Question: Where does the screening constant in Slater's 1s rule come from?

Slater's rules tell me to give a 1s orbital the exponent ζ = Z − σ, with σ = 0.30 for the other electron in the same shell. Can such a number be derived from the variational principle? I don't see why it should be independent of Z, or why it is not 1/2, given that the other electron is the inner one half of the time. I would also like to know what a single Slater function still misses for a highly charged two-electron ion such as Si¹²⁺, compared with the expansion of the energy in powers of 1/Z.

Answer

For two electrons in one Slater 1s function the variational principle gives σ = 5/16 = 0.3125 and the energy −(Z − 5/16)² hartree. This energy contains the correct Z² and Z terms of the 1/Z expansion and part of the constant term. Sections 1 to 5 derive the result, sections 6 to 8 find what is missing from the constant term, and section 9 puts in the numbers for Si¹²⁺.

1. Premises and conventions

Two nonrelativistic electrons move around a fixed point nucleus of charge Z ≥ 1 and interact by Coulomb forces. In atomic units, with lengths in bohr and energies in hartree, the Hamiltonian is

H = −½∇₁² − ½∇₂² − Z/r₁ − Z/r₂ + 1/r₁₂,

where r₁ and r₂ are the distances from the nucleus and r₁₂ is the distance between the electrons. Call its lowest eigenvalue E₀. By the variational theorem, the expectation value of H in any normalized trial state is at least E₀.

The basis consists of one Slater function, which is what "single zeta" means:

φ(r) = (ζ³/π)^(1/2) exp(−ζr), ζ > 0.

The integrals below are evaluated with

∫₀^∞ rⁿ exp(−kr) dr = n!/kⁿ⁺¹, for k > 0 and n = 0, 1, 2, …  (1)

The radial probability density of the orbital is

p(r) = 4πr²φ² = 4ζ³r² exp(−2ζr).

By (1) its integral is 4ζ³·2/(2ζ)³ = 1, so φ is normalized for every ζ. Radial integrals written without limits run from 0 to ∞.

2. The energy of the determinant

Occupy φ once with spin α and once with spin β. The Slater determinant factorizes:

Φ = φ(r₁) φ(r₂) · [α(1)β(2) − β(1)α(2)]/√2.

The spin factor is a normalized singlet. Since H does not act on spin, this factor contributes 1 to the expectation value. In each one-electron term the integral over the other electron also gives 1, and the two electrons contribute equally. Hence

E(ζ) = 2T + 2U + J,  (2)

where T is the kinetic energy of one electron, U is its potential energy in the field of the nucleus, and

J = ∬ φ(r₁)² φ(r₂)²/r₁₂ d³r₁ d³r₂

is the Coulomb repulsion of the two charge clouds.

3. The one-electron integrals

Integration by parts turns the kinetic energy into ½∫|∇φ|² d³r, with no surface term because φ decays exponentially. Since dφ/dr = −ζφ, we have |∇φ|² = ζ²φ², and

T = ζ²/2.

For the attraction, (1) gives

∫ (p/r) dr = 4ζ³/(2ζ)² = ζ, so U = −Zζ.

4. The repulsion integral

Both clouds are spherical, so 1/r₁₂ can be replaced by its average over the angle between the two position vectors. With μ the cosine of that angle,

½ ∫₋₁¹ (r₁² + r₂² − 2r₁r₂μ)^(−1/2) dμ = (r₁ + r₂ − |r₁ − r₂|)/(2r₁r₂) = 1/max(r₁, r₂).  (3)

An electron at radius r therefore feels the part of the other cloud inside r as if it sat at the nucleus, while each outer shell of radius r′ contributes its charge divided by r′. Its potential energy in the other cloud is

V(r) = q(r)/r + ∫ᵣ^∞ (p(r′)/r′) dr′,

where q(r) is the probability of finding the other electron inside r. Integration by parts gives the two pieces:

q(r) = ∫₀ʳ p(r′) dr′ = 1 − (1 + 2ζr + 2ζ²r²) exp(−2ζr),

∫ᵣ^∞ (p(r′)/r′) dr′ = ζ(1 + 2ζr) exp(−2ζr).

In the sum the terms in ζ²r cancel, leaving

V(r) = 1/r − (ζ + 1/r) exp(−2ζr).  (4)

Now average V over the first electron, again using (1):

J = ∫ pV dr = ζ − 4ζ³ ∫ (ζr² + r) exp(−4ζr) dr = ζ − ζ/8 − ζ/4 = 5ζ/8.  (5)

5. The minimum and the screening constant

Inserting T, U and J into (2) gives

E(ζ) = ζ² − 2Zζ + (5/8)ζ.  (6)

Complete the square:

E(ζ) = [ζ − (Z − 5/16)]² − (Z − 5/16)².

The first term is nonnegative and vanishes at one value of ζ, which is positive for Z ≥ 1. The global minimum is therefore

ζ_opt = Z − 5/16, E_opt = −(Z − 5/16)².  (7)

At this point the total kinetic energy is ζ_opt² and the total potential energy is −2ζ_opt², so the optimized determinant satisfies the virial theorem.

The screening constant is independent of Z because attraction and repulsion both scale as an inverse length, and 1/ζ is the one length in the trial function. Both are thus proportional to ζ, and they combine into −2(Z − 5/16)ζ. Equation (6) is then the energy that two noninteracting electrons in the orbital φ would have around a nucleus of charge Z − 5/16.

To see why the constant is not 1/2, note that p = dq/dr. The plain average of the enclosed charge is indeed ∫ pq dr = 1/2. The energy, however, involves a different average. Split J into the two equal parts in which one or the other electron is the outer one. By (3), J = 2∫ (pq/r) dr, and so

σ = J/(2ζ) = [∫ (pq/r) dr] / [∫ (p/r) dr] = 5/16.

The enclosed charge is weighted with an extra factor 1/r. This favours small radii, where less of the other electron lies inside.

For an arbitrary screening constant σ < Z, putting ζ = Z − σ in (6) gives

E(Z − σ) = −Z² + (5/8)Z + σ² − (5/8)σ = E_opt + (σ − 5/16)².  (8)

Slater's value 0.30 is 5/16 rounded to one decimal place. By (8), using it in the two-electron determinant raises the energy by 1.56 × 10⁻⁴ hartree, whatever Z is.

6. Comparison with the 1/Z expansion

Measure lengths in units of 1/Z by setting x = Zr, and write λ = 1/Z. Then

H = Z²(H₀ + λW), H₀ = −½∇₁² − ½∇₂² − 1/x₁ − 1/x₂, W = 1/x₁₂,

with the gradients now taken in the scaled coordinates. H₀ describes two independent hydrogenic electrons. Its ground state and lowest eigenvalue are

Ψ₀ = exp(−x₁ − x₂)/π, ε₀ = −1.

This eigenvalue is isolated and nondegenerate, and the Coulomb operator W is bounded relative to H₀. Under these conditions the Kato–Rellich theorem makes the eigenvalue and the eigenfunction power series in λ that converge for sufficiently small λ:

E₀ = −Z² + ε₁Z + ε₂ + O(1/Z).  (9)

From here on, ⟨…⟩ denotes an average with the weight Ψ₀². First-order perturbation theory gives ε₁ = ⟨W⟩, which is (5) at ζ = 1, so ε₁ = 5/8. Expanding (7) gives

E_opt = −Z² + (5/8)Z − 25/256.

The first two terms agree with (9). As Z grows, the error E_opt − E₀ therefore tends to the constant −25/256 − ε₂, and the relative error is of order 1/Z².

To study ε₂, take a real trial function with a power series in λ,

Ψ = Ψ₀[1 + λF + O(λ²)],

where F is symmetric in the two electrons. Form the expectation value of (H₀ − ε₀) + λ(W − ε₁). The terms of order 1 and λ vanish, because (H₀ − ε₀)Ψ₀ = 0 and ⟨W − ε₁⟩ = 0. The first of these relations also removes the λ² part of Ψ from the term of order λ². The norm is 1 + O(λ) and does not affect that term. The trial energy is thus

−Z² + (5/8)Z + G + O(1/Z),

where G is the matrix element of H₀ − ε₀ between FΨ₀ and itself, plus 2⟨F(W − 5/8)⟩. The product rule gives

Ψ₀ (H₀ − ε₀)(FΨ₀) = −½ [∇₁·(Ψ₀²∇₁F) + ∇₂·(Ψ₀²∇₂F)].

Multiplying by F and integrating by parts, we obtain

G = ½⟨|∇₁F|² + |∇₂F|²⟩ + 2⟨F(1/x₁₂ − 5/8)⟩.  (10)

The trial energy is at least E₀ for every small λ, so

G ≥ ε₂,

with equality when F is taken from the ground state itself. This is Hylleraas's variational principle for the second-order energy.

7. The best orbital at large Z

Keep a doubly occupied spherical orbital, but let its shape be free. Assume that it has an expansion in λ, so that up to normalization it is exp(−x)[1 + λf(x) + O(λ²)]. Its logarithmic derivative with respect to r, at fixed x, is

−[Z − f′(x)] + O(1/Z).

Thus f′(x) is a local screening constant, and a single Slater function is the special case f′ = σ.

For this orbital F = f(x₁) + f(x₂). Let w and v be the functions p and V at ζ = 1:

w(x) = 4x² exp(−2x), v(x) = 1/x − (1 + 1/x) exp(−2x).

Averaging 1/x₁₂ over one electron gives v at the position of the other, so (10) becomes

G = ∫ w f′² dx + 4 ∫ w f (v − 5/8) dx.

To express the second integral through f′, define

M(x) = ∫₀ˣ w(y)[v(y) − 5/8] dy.

Integrating term by term gives

M(x) = exp(−2x)[P + Q exp(−2x)],

P = 5x²/4 − 3x/4 − 3/8, Q = x² + 3x/2 + 3/8.

M vanishes at 0 and decays exponentially at infinity. For f of at most polynomial growth, integration by parts therefore turns the second term of G into −4∫ f′M dx. With the abbreviation

s(x) = 2M/w = [P + Q exp(−2x)]/(2x²),

and with averages of functions of x taken with the weight w, the result is

G = ⟨f′²⟩ − 2⟨f′s⟩ = ⟨(f′ − s)²⟩ − ⟨s²⟩.  (11)

The best orbital has f′ = s. Near the nucleus v tends to 1, so M ≈ x³/2 and s ≈ x/4. At large x, s tends to 5/8. The optimal screening thus goes from 0 at the nucleus to 5/8 far outside.

If f′ is restricted to a constant σ, (11) becomes a least-squares fit of a constant to s(x), and the best constant is the mean of s. By (1), the terms in P and Q give

⟨s⟩ = 2 ∫ M dx = 2(−1/16 + 7/32) = 5/16.

This recovers (7) by a second route: 5/16 is the mean of the local screening of the best orbital at large Z. The corresponding value of G is −⟨s⟩² = −25/256.

Compared with the local screening s(x) of the best orbital at large Z, the constant 5/16 of a single Slater function screens too much near the nucleus and too little far outside. The plot shows both against x = Zr, together with the weight w(x) with which s averages to 5/16. The curve s rises from 0 and crosses 5/16 a little beyond the maximum of w at x = 1, but it approaches 5/8 only where the electron is rarely found.

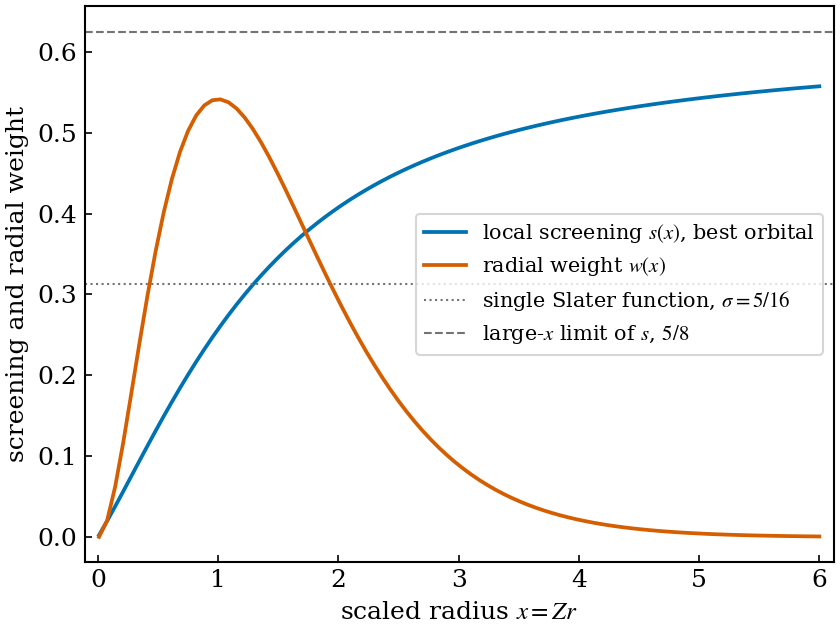

With f′ unrestricted, the minimum of G is −⟨s²⟩. This is the constant term of the restricted Hartree–Fock energy, which I call ε₂(HF). To evaluate it, expand

ws² = exp(−2x)[P + Q exp(−2x)]²/x²

in powers of x and exponentials. The terms without negative powers are

(25x²/16 − 15x/8 − 3/8) exp(−2x) + (5x²/2 + 9x/4 − 33/16) exp(−4x) + (x² + 3x + 3) exp(−6x).

By (1) they integrate to −17/64 − 19/64 + 16/27 = 13/432. The remaining terms are

(9/64) g(x)/x² + (9/16)[exp(−2x) − 3 exp(−4x) + 2 exp(−6x)]/x,

where g(x) = exp(−2x) − 2 exp(−4x) + exp(−6x). Since g vanishes as x² at the origin, integration by parts replaces g/x² by g′/x with no boundary term. The remaining terms then combine into (9/32)g/x. Frullani's integral,

∫ [exp(−kx) − exp(−mx)]/x dx = ln(m/k), for k, m > 0,

gives ∫ (g/x) dx = ln 2 − ln(3/2) = ln(4/3). Therefore

ε₂(HF) = −13/432 − (9/32) ln(4/3) = -0.111003.  (12)

The basis-set error of the single Slater function is its energy minus the Hartree–Fock energy. At large Z it tends to the variance of the local screening:

−25/256 − ε₂(HF) = ⟨s²⟩ − ⟨s⟩² = 0.013347 hartree.  (13)

8. The part that a better orbital cannot supply

To go beyond a product of orbitals, let F depend on the distance between the electrons:

F = a(x₁ + x₂) + b x₁₂.

The terms of (10) that contain a alone are those of section 7 with f′ = a, namely a² − (5/8)a. The gradient of x₁₂ with respect to either electron is a unit vector, which gives a term b².

The cross term is 2ab⟨n₁·∇₁x₁₂⟩, where n₁ is the radial unit vector of electron 1 and the two electrons have contributed equally. Use ∇₁Ψ₀² = −2n₁Ψ₀² and ∇₁²x₁₂ = 2/x₁₂. Integration by parts then gives

⟨n₁·∇₁x₁₂⟩ = ½⟨∇₁²x₁₂⟩ = ⟨1/x₁₂⟩ = 5/8.

The term linear in b is 2b[1 − (5/8)⟨x₁₂⟩]. If x is the larger radius and y the smaller, the angular average of x₁₂, taken as in (3), is

[(x + y)³ − (x − y)³]/(6xy) = x + y²/(3x).

Put y = tx, double the integral to count both orderings of the electrons, and integrate over x with (1). The substitution u = t/(1 + t) makes the remaining integrand a polynomial:

⟨x₁₂⟩ = (6!/4) ∫₀¹ t²(1 + t²/3)/(1 + t)⁷ dt = (6!/4) ∫₀^(1/2) [u²(1 − u)³ + u⁴(1 − u)/3] du = 35/16.

Collecting the terms and completing the square in a,

G = a² + b² + (5/4)ab − (5/8)a − (47/64)b

= (a + 5b/8 − 5/16)² + (39/64)b² − (11/32)b − 25/256.

The minimum lies at b = 11/39 and a = 5/16 − 5b/8. Since G ≥ ε₂, it yields the bound

ε₂ ≤ −25/256 − (39/64)(11/39)² = -0.146134.  (14)

The total error of the single-zeta energy therefore tends to at least 0.048478 hartree at large Z. The basis-set error (13) is less than a third of this. More than two thirds of the limiting error is consequently correlation energy, defined as the difference between the restricted Hartree–Fock energy and E₀, which no enlargement of the orbital basis removes from the doubly occupied determinant.

9. Numbers for Si¹²⁺

For Z = 14 in the Hamiltonian of section 1, equation (7) gives

ζ_opt = 13.6875,

while Slater's rule gives 13.70. At the optimum the three terms of (6) are a kinetic energy of 187.3477 hartree, a nuclear attraction of -383.2500 hartree and a repulsion of 8.5547 hartree. Their sum is E_opt = -187.3477 hartree.

Each energy below is −Z² + (5/8)Z plus a constant. The first three are expectation values from (8), and hence upper bounds to E₀:

• Unscreened function, σ = 0: constant 0, energy -187.250000 hartree.

• Slater's rule, σ = 0.30: constant -0.097500, energy -187.347500 hartree.

• Optimal single zeta, σ = 5/16: constant -0.097656, energy -187.347656 hartree.

The next two are 1/Z series cut off after the constant term:

• Best orbital, from (12): constant -0.111003, energy -187.361003 hartree.

• Function containing x₁₂, from (14): constant -0.146134, energy -187.396134 hartree.

With 1 hartree = 27.211 eV, optimizing the exponent lowers the energy of Si¹²⁺ by 2.66 eV from the unscreened value. Rounding 5/16 to Slater's 0.30 gives back 4.25 meV of that gain. Through the constant term of the 1/Z expansion, freeing the shape of the orbital lowers E_opt by a further 0.363 eV, a fraction 7.1 × 10⁻⁵ of its magnitude, and the series (9) for the ground state, cut off at the same order, lies at least 1.32 eV below E_opt.